TIME REVERSAL OF |j,m⟩ AND THE SIGN OF T²

Time reversal T carries the angular momentum state |j,m⟩ into |j,−m⟩, multiplied by a phase that alternates in sign from one m to the next. Two reversals in succession multiply this state by (−1)^(2j), and they multiply a state of N electrons by (−1)^N. These statements hold under the premises of section 1.

1. Conventions and premises

The components of the angular momentum J are Hermitian and obey

    [Jx, Jy] = iħJz, and cyclic permutations.    (1)

A multiplet is a set of 2j + 1 orthonormal states |j,m⟩, with m = j, j − 1, …, −j, on which J² has the eigenvalue ħ²j(j+1) and Jz has the eigenvalue ħm. The numbers 2j, j − m and j + m are non-negative integers. With J₊ = Jx + iJy and J₋ = Jx − iJy, we fix the relative phases inside a multiplet by the Condon–Shortley convention,

    J₊|j,m⟩ = ħ c₊(j,m) |j,m+1⟩,   c₊(j,m) = √[j(j+1) − m(m+1)],
    J₋|j,m⟩ = ħ c₋(j,m) |j,m−1⟩,   c₋(j,m) = √[j(j+1) − m(m−1)].    (2)

The roots are non-negative. In this basis the matrices of Jx and Jz are therefore real, and the matrix of Jy = (J₊ − J₋)/(2i) is imaginary. A star denotes complex conjugation, ⟨φ|ψ⟩ is linear in ψ, and |Tψ⟩ stands for T|ψ⟩.

The premises are the following.

P1. T maps the state space one-to-one onto itself and preserves transition probabilities. By Wigner's theorem it is then represented by an operator that is either unitary or antiunitary.

P2. T reverses angular momentum: T J T⁻¹ = −J for each component. On the state space as a whole, J is not the zero operator.

P3. T maps the space spanned by the multiplet under consideration into itself.

P4. For non-relativistic electrons, labelled a = 1, …, N, T keeps each position and reverses each momentum and spin: T rₐ T⁻¹ = rₐ, T pₐ T⁻¹ = −pₐ and T sₐ T⁻¹ = −sₐ. These relations are imposed on the product space of the particles, before antisymmetrisation. A nucleus, if included, is fixed at the origin and carries one multiplet with spin operator I and quantum number jₙ, and T I T⁻¹ = −I.

Section 2 uses P1 and P2. Sections 3 to 5 add P3. Section 6 works from P1 and P4 and does not need P3.

2. T is antiunitary and exchanges the ladder operators

Multiply (1) by T from the left and by T⁻¹ from the right. On the left-hand side the two minus signs from P2 cancel, so the commutator is unchanged and still equals iħJz. If T were unitary, it would commute with the number i, and the right-hand side would become −iħJz. Then Jz would vanish, and by (1) so would Jx and Jy, against P2. Hence T is antiunitary: for all states and all complex numbers λ and μ,

    T(λ|φ⟩ + μ|ψ⟩) = λ* T|φ⟩ + μ* T|ψ⟩,
    ⟨Tφ|Tψ⟩ = ⟨φ|ψ⟩*.    (3)

Every number that is moved past T is thus replaced by its complex conjugate. In J₊ the factor i changes sign along with Jx and Jy, which gives

    T J₊ T⁻¹ = (−Jx) + (−i)(−Jy) = −(Jx − iJy).

The same step applies to J₋, and J² is a sum of squares of operators that each change sign. Therefore

    T J₊ T⁻¹ = −J₋,   T J₋ T⁻¹ = −J₊,   T J² T⁻¹ = J².    (4)

3. The action of T on |j,m⟩

We first find the quantum numbers of T|j,m⟩. By P2, Jz T = −T Jz, and the eigenvalue ħm is real, so

    Jz T|j,m⟩ = −T Jz|j,m⟩ = −ħm T|j,m⟩.

By (4) the eigenvalue of J² is unchanged. Under P3 the reversed state lies in the original multiplet, where the eigenvalue −ħm belongs to the single state |j,−m⟩. Hence

    T|j,m⟩ = tₘ |j,−m⟩,    (5)

and |tₘ| = 1 because T preserves norms.

The ladder operators link the phases of neighbouring states. For m < j, let both sides of T J₊ = −J₋ T act on |j,m⟩. Since c₊ is real, it passes through T unchanged, and the two sides are

    T J₊|j,m⟩ = ħ c₊(j,m) tₘ₊₁ |j,−m−1⟩,
    −J₋ T|j,m⟩ = −ħ c₋(j,−m) tₘ |j,−m−1⟩.

The two roots are equal, because (−m)(−m−1) = m(m+1) in (2), and they are not zero for −j ≤ m < j. Dividing by them leaves

    tₘ₊₁ = −tₘ.    (6)

Call η the phase of the top state, the one with m = j. The state |j,m⟩ lies j − m steps below it, and each step contributes one minus sign. The result is

    T|j,m⟩ = η (−1)^(j−m) |j,−m⟩,   |η| = 1,    (7)

with η independent of m. The exponent is an integer for integer and half-odd j alike. By (3), a superposition with amplitudes bₘ is reversed according to

    T Σₘ bₘ|j,m⟩ = η Σₘ (−1)^(j−m) bₘ* |j,−m⟩.

The value of η is a convention. Multiplying all states of the multiplet by a common factor exp(iχ), with χ real, leaves (2) intact. The operator T turns this factor into exp(−iχ), and expressing the result in the new basis supplies a second exp(−iχ). Thus η is replaced by η exp(−2iχ), and a suitable χ gives it any chosen value of modulus one.

4. T as a rotation combined with complex conjugation

Define K as the antiunitary operator that conjugates the amplitudes in the Condon–Shortley basis. It leaves each |j,m⟩ unchanged, and K² = 1. For any operator X, the matrix of K X K is the complex conjugate of the matrix of X. From the reality properties in section 1,

    K Jx K = Jx,   K Jy K = −Jy,   K Jz K = Jz.

To reverse the remaining two components we use the rotation U(θ) = exp(−iθJy/ħ) about the y axis. Put Jz(θ) = U Jz U⁻¹ and Jx(θ) = U Jx U⁻¹. Differentiating and using (1) gives dJz(θ)/dθ = Jx(θ) and dJx(θ)/dθ = −Jz(θ). The solution that starts from Jz and Jx at θ = 0 is

    Jz(θ) = Jz cos θ + Jx sin θ,
    Jx(θ) = Jx cos θ − Jz sin θ.

For the half turn Y = U(π), which commutes with Jy, this means

    Y Jx Y⁻¹ = −Jx,   Y Jy Y⁻¹ = Jy,   Y Jz Y⁻¹ = −Jz.    (8)

The product YK is thus antiunitary, reverses all three components and maps the multiplet into itself. This shows that an operator with the properties used in section 3 exists. It also means that (7) applies to YK with some phase η₀. Since K leaves the basis states unchanged,

    Y|j,m⟩ = η₀ (−1)^(j−m) |j,−m⟩.

To find η₀ we follow the top state through the rotation. Write n = 2j and expand U(θ)|j,j⟩ = Σₖ uₖ(θ) |j,j−k⟩, with k = 0, …, n. The generator is −iJy/ħ = (J₋ − J₊)/(2ħ), so (2) gives

    2 duₖ/dθ = √[k(n−k+1)] uₖ₋₁ − √[(k+1)(n−k)] uₖ₊₁.    (9)

At θ = 0 we have u₀ = 1, and all other amplitudes are zero. With the binomial coefficient C(n,k) and the abbreviations c = cos(θ/2) and s = sin(θ/2), the solution is

    uₖ = √C(n,k) · c^(n−k) s^k.    (10)

It has the required initial values, and its derivative is

    2 duₖ/dθ = √C(n,k) · [k c^(n−k+1) s^(k−1) − (n−k) c^(n−k−1) s^(k+1)].

The identities (n−k+1) C(n,k−1) = k C(n,k) and (k+1) C(n,k+1) = (n−k) C(n,k) turn the two terms into those of (9). At θ = π we have c = 0 and s = 1, so uₙ = 1 and the other amplitudes vanish. Hence Y|j,j⟩ = |j,−j⟩, which fixes η₀ = 1:

    exp(−iπJy/ħ)|j,m⟩ = (−1)^(j−m) |j,−m⟩.    (11)

Two antilinear operators that agree on a basis are equal. Comparing (7) with (11), we obtain on the multiplet

    T = η exp(−iπJy/ħ) K.    (12)

For j = 1/2, write |↑⟩ and |↓⟩ for m = +1/2 and m = −1/2. Equation (11) then reads Y|↑⟩ = |↓⟩ and Y|↓⟩ = −|↑⟩. In terms of the Pauli matrix σy this is Y = −iσy, a real matrix with Y² = −1.

5. The square of T

Apply T to (7). The phase η is conjugated on passing through T, the real sign is not affected, and the second use of (7) has −m in place of m:

    T²|j,m⟩ = η* (−1)^(j−m) T|j,−m⟩
            = η* η (−1)^(j−m) (−1)^(j+m) |j,m⟩
            = (−1)^(2j) |j,m⟩.

The product of two antilinear operators is linear, so this extends from the basis to every superposition in the multiplet:

    T² = (−1)^(2j).    (13)

The phase η has cancelled. No rephasing of the states or of T can therefore alter the sign, which is +1 for integer j and −1 for half-odd j.

By (11) the matrix of Y is real, so Y commutes with K, and (12) gives T² = η*η Y²K² = exp(−2πiJy/ħ). On the multiplet, two time reversals equal one rotation through 2π.

6. N electrons

P1 and P2 by themselves do not imply (13). Take two orthonormal states |φ⟩ and |ψ⟩ with j = 0, and let an antiunitary T act as T|φ⟩ = |ψ⟩ and T|ψ⟩ = −|φ⟩. Since J vanishes on both states, T J T⁻¹ = −J holds there, yet T² = −1. A space with several multiplets of the same j thus needs a further premise, and for electrons this is P4.

Consider first the electrons without a nuclear spin. Their total angular momentum is J = Σₐ (rₐ × pₐ + sₐ). P4 reverses each term, so P2 holds and T is antiunitary.

Let K₀ be complex conjugation of the wave function in the representation labelled by the positions and the spin projections along z. It leaves rₐ unchanged, reverses pₐ = −iħ∇ₐ, and acts on each spin as K does in section 4. Let Yₐ = exp(−iπ(sₐ)y/ħ) be the half turn of spin a, which commutes with all positions, all momenta and the other spins. By (8), the operator

    T = η (Πₐ Yₐ) K₀    (14)

satisfies P4 for any phase η.

There is no further freedom. If T′ is a second antiunitary operator that satisfies P4, then T′T⁻¹ is unitary and commutes with every rₐ, pₐ and sₐ. These operators act irreducibly on the product space, so by Schur's lemma T′T⁻¹ is a phase factor, which can be absorbed in η. The operator (14) treats all electrons alike and commutes with their permutations. It therefore maps antisymmetric wave functions to antisymmetric ones.

The Yₐ are real, commute with one another and each have the square −1. Consequently

    T² = η*η (Πₐ Yₐ²) K₀² = (−1)^N.    (15)

No Hamiltonian has entered, so (15) holds whatever the interactions between the electrons are.

A nuclear spin adds the factor exp(−iπIy/ħ) to (14), and K₀ then conjugates the nuclear amplitudes as well. By (11) this factor is real and has the square (−1)^(2jₙ), so

    T² = (−1)^(N+2jₙ).    (16)

Now J includes I. An eigenvalue m of Jz/ħ is a sum of integer orbital projections, N spin projections ±1/2 and one nuclear projection. Hence 2m has the same parity as N + 2jₙ, and so has 2j, because j − m is an integer. Equation (16) therefore gives T² = (−1)^(2j) on every multiplet of the system, whether or not that multiplet satisfies P3.

7. Coupled angular momenta

Let two multiplets with angular momenta J′ and J″ each satisfy P3, with phases η′ and η″. On their product space, T acts on both factors and has the form η′η″Y′Y″K, where K conjugates amplitudes in the product basis. The operators J′ and J″ commute, so

    Y′Y″ = exp(−iπ(J′y + J″y)/ħ) = Y,

the half turn generated by J = J′ + J″.

In the Condon–Shortley convention the Clebsch–Gordan coefficients are real, and the coupled states |j,m⟩ obey (2). The first property means that K leaves each coupled state unchanged. The second allows us to use (11). Together they give

    T|j,m⟩ = η′η″ (−1)^(j−m) |j,−m⟩.    (17)

Every coupled multiplet thus satisfies P3, with the same phase η′η″ for all j. In particular, the choice η = 1 for the parts gives η = 1 for the whole.

8. What the sign implies for energy levels

Suppose that a Hamiltonian H commutes with T. If H|ψ⟩ = E|ψ⟩, then H T|ψ⟩ = E T|ψ⟩, because E is real. The reversed state has the same energy.

Let T² = −1. The second line of (3), applied to the pair Tψ and ψ, gives ⟨T²ψ|Tψ⟩ = ⟨Tψ|ψ⟩* = ⟨ψ|Tψ⟩. The left-hand side equals −⟨ψ|Tψ⟩, so

    ⟨ψ|Tψ⟩ = 0.    (18)

The states ψ and Tψ span a plane that T maps onto itself. By (3), T also maps the orthogonal complement of this plane within the eigenspace onto itself, and the argument can be repeated there. Every level of finite degeneracy therefore has even degeneracy. This is Kramers' theorem, and by (15) it applies to an odd number of electrons when no nuclear spin is included.

For T² = +1 the same step returns an identity and places no condition on the degeneracy. If a level is non-degenerate, Tψ equals ψ up to a phase. Then P2 and (3) give ⟨ψ|J|ψ⟩ = ⟨Tψ|J|Tψ⟩ = −⟨ψ|J|ψ⟩, so all three components of the mean angular momentum vanish.

9. Numerical illustration: the levels F = 3 and 4 of caesium

As the given data of a model of caesium, take N = 55 electrons in a single multiplet of angular momentum 1/2, with operator S, and a nucleus with jₙ = 7/2. Both multiplets are taken to satisfy P3, with η′ = η″ = 1. The total angular momentum is J = I + S, and we write its quantum numbers as F and M. The 16 product states |mₙ,↑⟩ and |mₙ,↓⟩, where mₙ is the nuclear projection, combine into nine states with F = 4 and seven with F = 3.

With the nucleus as the first of the two coupled angular momenta, the Clebsch–Gordan coefficients give

    |4,M⟩ = √[(4+M)/8] |M−1/2,↑⟩ + √[(4−M)/8] |M+1/2,↓⟩,
    |3,M⟩ = −√[(4−M)/8] |M−1/2,↑⟩ + √[(4+M)/8] |M+1/2,↓⟩.    (19)

Applying (7) to each factor of a product state gives

    T|mₙ,↑⟩ = (−1)^(7/2−mₙ) |−mₙ,↓⟩,
    T|mₙ,↓⟩ = −(−1)^(7/2−mₙ) |−mₙ,↑⟩.    (20)

For M = 1 the states (19) are

    |4,1⟩ = 0.7906 |1/2,↑⟩ + 0.6124 |3/2,↓⟩,
    |3,1⟩ = −0.6124 |1/2,↑⟩ + 0.7906 |3/2,↓⟩.

By (20), T|1/2,↑⟩ = −|−1/2,↓⟩ and T|3/2,↓⟩ = −|−3/2,↑⟩. Inserting these and comparing with (19) at M = −1, we find

    T|4,1⟩ = −0.7906 |−1/2,↓⟩ − 0.6124 |−3/2,↑⟩ = −|4,−1⟩,
    T|3,1⟩ = 0.6124 |−1/2,↓⟩ − 0.7906 |−3/2,↑⟩ = +|3,−1⟩.

These are the signs (−1)^(F−M) required by (17). A second reversal repeats each sign, so T² = +1 on both states. This agrees with (16): the odd number of electrons contributes −1, and the nuclear spin contributes another −1.

To see the effect of this sign on a spectrum, take the model Hamiltonian

    H/h = A (I·S)/ħ² + Q (Ix² − Iy²)/ħ²,    (21)

where h = 2πħ. The assumed parameters are a hyperfine constant A = 2000 MHz and a nuclear quadrupole coupling Q = 1 MHz to fixed external axes. The frequencies below belong to this model and are not measured properties of caesium. Each term of (21) is a product of two angular momentum components with a real coefficient, so H commutes with T.

On the eight states of the nuclear spin alone, T² = −1. Diagonalising the Q term there, with Ix² − Iy² = (I₊² + I₋²)/2 and the matrix elements (2), gives four values of E/h:

    -10.862,  -2.830,  2.830,  10.862 MHz.

Each occurs twice, as Kramers' theorem requires.

On the 16 states of the coupled system, T² = +1. Since I·S = (J² − I² − S²)/2, the A term alone puts F = 3 at E/h = −(9/4)A and F = 4 at E/h = (7/4)A. Diagonalising the whole of (21) gives seven lower levels, which lie at the following offsets from −(9/4)A:

    -9.875,  -9.683,  -2.374,  -0.001,  2.373,  9.681,  9.873 MHz.

The nine upper levels lie at the following offsets from (7/4)A:

    -10.817,  -10.786,  -3.968,  -3.284,  0.001,  3.287,  3.970,  10.786,  10.817 MHz.

All 16 levels are distinct, with a smallest spacing of 31 kHz, and by section 8 each has ⟨J⟩ = 0. The coupling that leaves the nuclear spin in Kramers doublets thus removes all degeneracy from the model's F = 3 and F = 4 levels without breaking time-reversal symmetry, although the number of electrons is odd.

The plot below shows how the degeneracy is lifted, following the fifth to eighth levels of (21), counted from the bottom, as A rises from zero at fixed Q = 1 MHz and stays far below the value used above. At A = 0 the nuclear Kramers doublet at -2.830 MHz and the two states of the electron spin form one fourfold level. The hyperfine term splits it into four single levels: H still commutes with T, but with T² = +1 nothing holds them together in pairs.

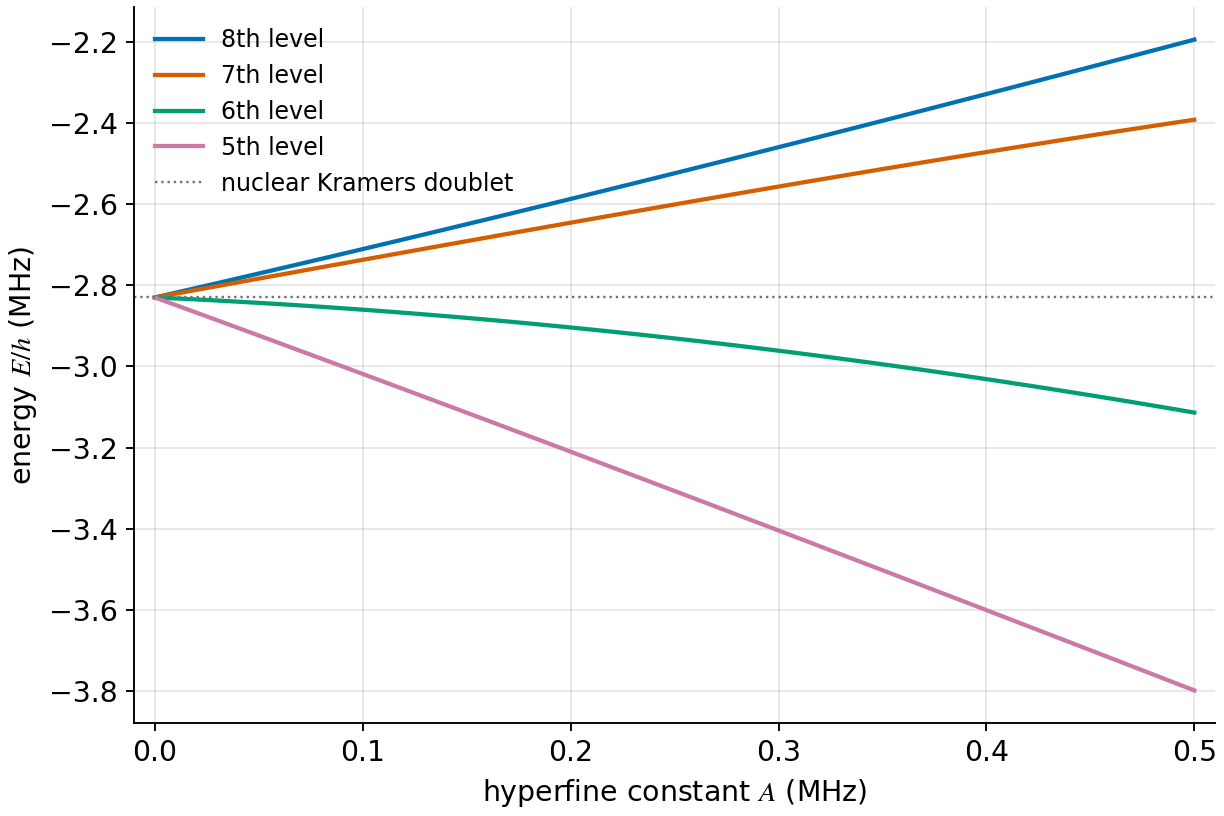

